The Jordan–Wigner uniqueness theorem for the t₂g shell of a Ti³⁺ trap

Problem

Model an electron trap in a titanate memory oxide as one titanium site with three t₂g orbitals: xy, yz and zx. One electron in this shell represents Ti³⁺. Modes 1, 2, 3 are these orbitals with spin up, and modes 4, 5, 6 are the same with spin down, so M = 6. The annihilation operators act on a nonzero, finite-dimensional complex Hilbert space and obey

{c_j, c_k†} = δ_jk,  {c_j, c_k} = 0,  (1)

where {A, B} = AB + BA and † denotes the adjoint. With n_j = c_j†c_j and N = Σ n_j, the model Hamiltonian is

H = −t Σ′ c_j†c_k + (U/2)N(N − 1).

Here Σ′ runs over ordered pairs j ≠ k of equal spin. Assume an orbital mixing t = 0.1 eV and a repulsion U = 3 eV. All energies below belong to this model and are measured from the empty shell.

(a) Find the algebra that the operators generate, and classify its representations.
(b) Decompose the Fock space of the whole d shell, with ten modes, under the t₂g operators.
(c) Find the one-electron and two-electron levels.
(d) Test whether the fermionic signs affect these levels.

Solution

Step 1. Find a vacuum.

Predict: must some state be annihilated by every c_j?

By (1), the n_j are commuting orthogonal projectors, so P = Π(1 − n_j) is one too. Since c_j(1 − n_j) = 0, we have c_jP = 0 and Pc_j† = 0. Conversely, P leaves unchanged any vector annihilated by all c_j. The range of P is therefore the space of vacua.

For strings s and r of M zeros and ones, define

A_s = (c_1†)^(s_1) … (c_M†)^(s_M),  E_sr = A_s P A_r†.

Because c_j†(1 − n_j)c_j = n_j, the operator E_ss is a product with n_j where s_j = 1 and 1 − n_j where s_j = 0. Summing over strings gives

Σ_s E_ss = Π[n_j + (1 − n_j)] = 1.  (2)

Hence P ≠ 0, and a vacuum exists.

Step 2. Identify the algebra.

Predict: what is the product of two E operators?

In P A_r†A_u P, a mode on which r and u differ leaves an unpaired operator, which anticommutes through to a P and gives zero. If r = u, each pair c_jc_j† = 1 − n_j acts as 1 on P. Thus

P A_r†A_u P = δ_ru P,  E_sr E_uv = δ_ru E_sv.  (3)

This is the multiplication rule of matrices with a single entry 1. No E_sr vanishes, since P A_s† E_sr A_r P = P. Multiplying a linear relation by E_ss on the left and E_rr on the right isolates one term, so the 4^M operators E_sr are independent.

By (1), any product of the generators reduces to a combination of the 4^M monomials A_sA_r†. The E_sr therefore span the algebra: it is the full algebra of complex 2^M × 2^M matrices.

Step 3. Construct the matrices.

Choose an orthonormal basis v_1, …, v_g of vacua and set |s, a⟩ = A_s v_a. These vectors are orthonormal by (3). They are complete by (2), since E_ss maps any vector to A_s times a vector in the range of P.

Predict: which sign appears when c_j acts on |s, a⟩?

It passes one creation operator for each occupied mode before j, so

c_j|s, a⟩ = (−1)^(s_1 + … + s_(j−1)) s_j |s′, a⟩,

where s′ is s with s_j set to zero. In each mode's basis |0⟩ (empty), |1⟩ (occupied), let Z = diag(1, −1) and σ⁻ = |0⟩⟨1|. For each fixed a,

c_j = Z_1 … Z_(j−1) σ⁻_j.  (4)

Each such block is irreducible, because every matrix on it belongs to the algebra. This answers (a) and proves the uniqueness theorem: an irreducible representation has dimension 2^M, has one normalised vacuum up to a phase, and is unitarily equivalent to (4). Every other representation is a direct sum of g copies.

Step 4. Count the copies.

Predict: how many t₂g vacua does the d shell contain?

For six modes the irreducible dimension is 64, and the algebra has dimension 4096. The d shell has 2¹⁰ = 1024 states, so g = 1024/64 = 16. These vacua are the occupation patterns of the four remaining modes with the t₂g shell empty.

Step 5. Obtain the levels.

Define

b_1 = (c_1 + c_2 + c_3)/√3,
b_2 = (c_1 − c_2)/√2,
b_3 = (c_1 + c_2 − 2c_3)/√6,

and likewise b_4, b_5, b_6 for spin down. This orthogonal transformation preserves (1) and N, and gives Σ′ c_j†c_k = 3(b_1†b_1 + b_4†b_4) − N.

Predict: must you diagonalise a large matrix?

No. On the irreducible space, the theorem supplies a unitary W with W†b_jW = c_j. Therefore

W†HW = −2t(n_1 + n_4) + t(n_2 + n_3 + n_5 + n_6) + (U/2)N(N − 1).  (5)

Setting each n_j to 0 or 1 gives the levels:

N = 1: −2t = -0.20 eV, 2 states
N = 1: t = 0.10 eV, 4 states
N = 2: U − 4t = 2.60 eV, 1 state
N = 2: U − t = 2.90 eV, 8 states
N = 2: U + 2t = 3.20 eV, 6 states

The model Ti³⁺ level is split by 3t = 0.30 eV. Renumbering the modes in (4) gives another irreducible representation of (1), and hence the same levels.

Step 6. Test the signs.

Predict: may the Z factors be dropped as well?

Take the three states with two spin-up electrons. By (5), their energies are U − t, U − t and U + 2t. With bare σ⁻ matrices, H on these states has U on the diagonal and −t in every other entry, giving U − 2t, U + t and U + t.

The lowest of these energies would be 2.80 eV instead of 2.90 eV. Bare σ⁻ matrices of different modes commute and violate (1), so dropping the Z factors changes the spectrum without contradicting the theorem.

The orbital mixing t is varied in the plot, which shows the levels of two spin-up electrons with and without the Z factors at fixed U = 3 eV; the vertical line marks the assumed t = 0.1 eV. Both spectra start at U and split by 3t, but they are mirror images about U. For fermions the lower level is doubly degenerate, whereas bare σ⁻ matrices give a single lowest state that lies t below it.

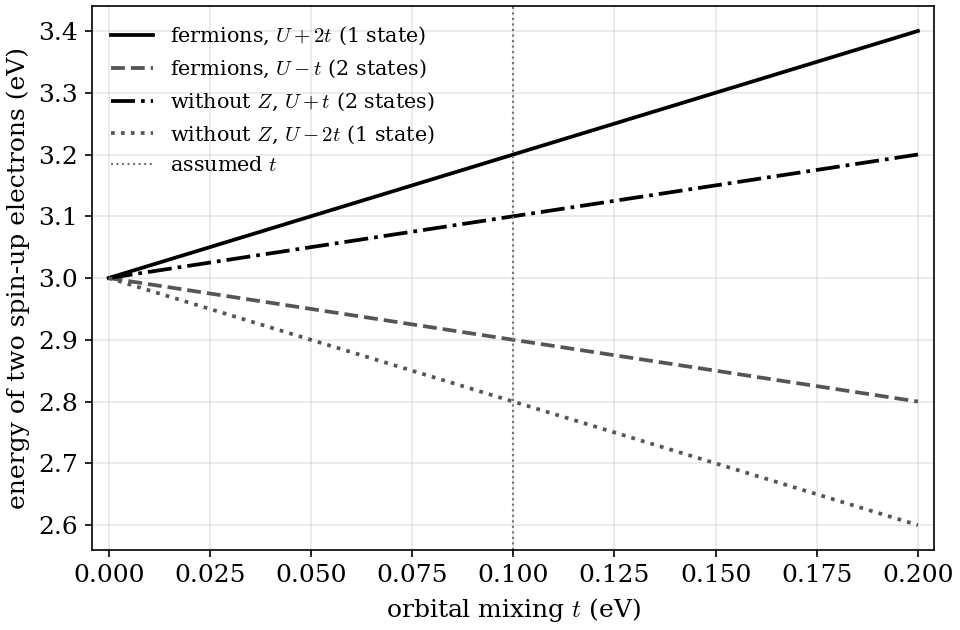

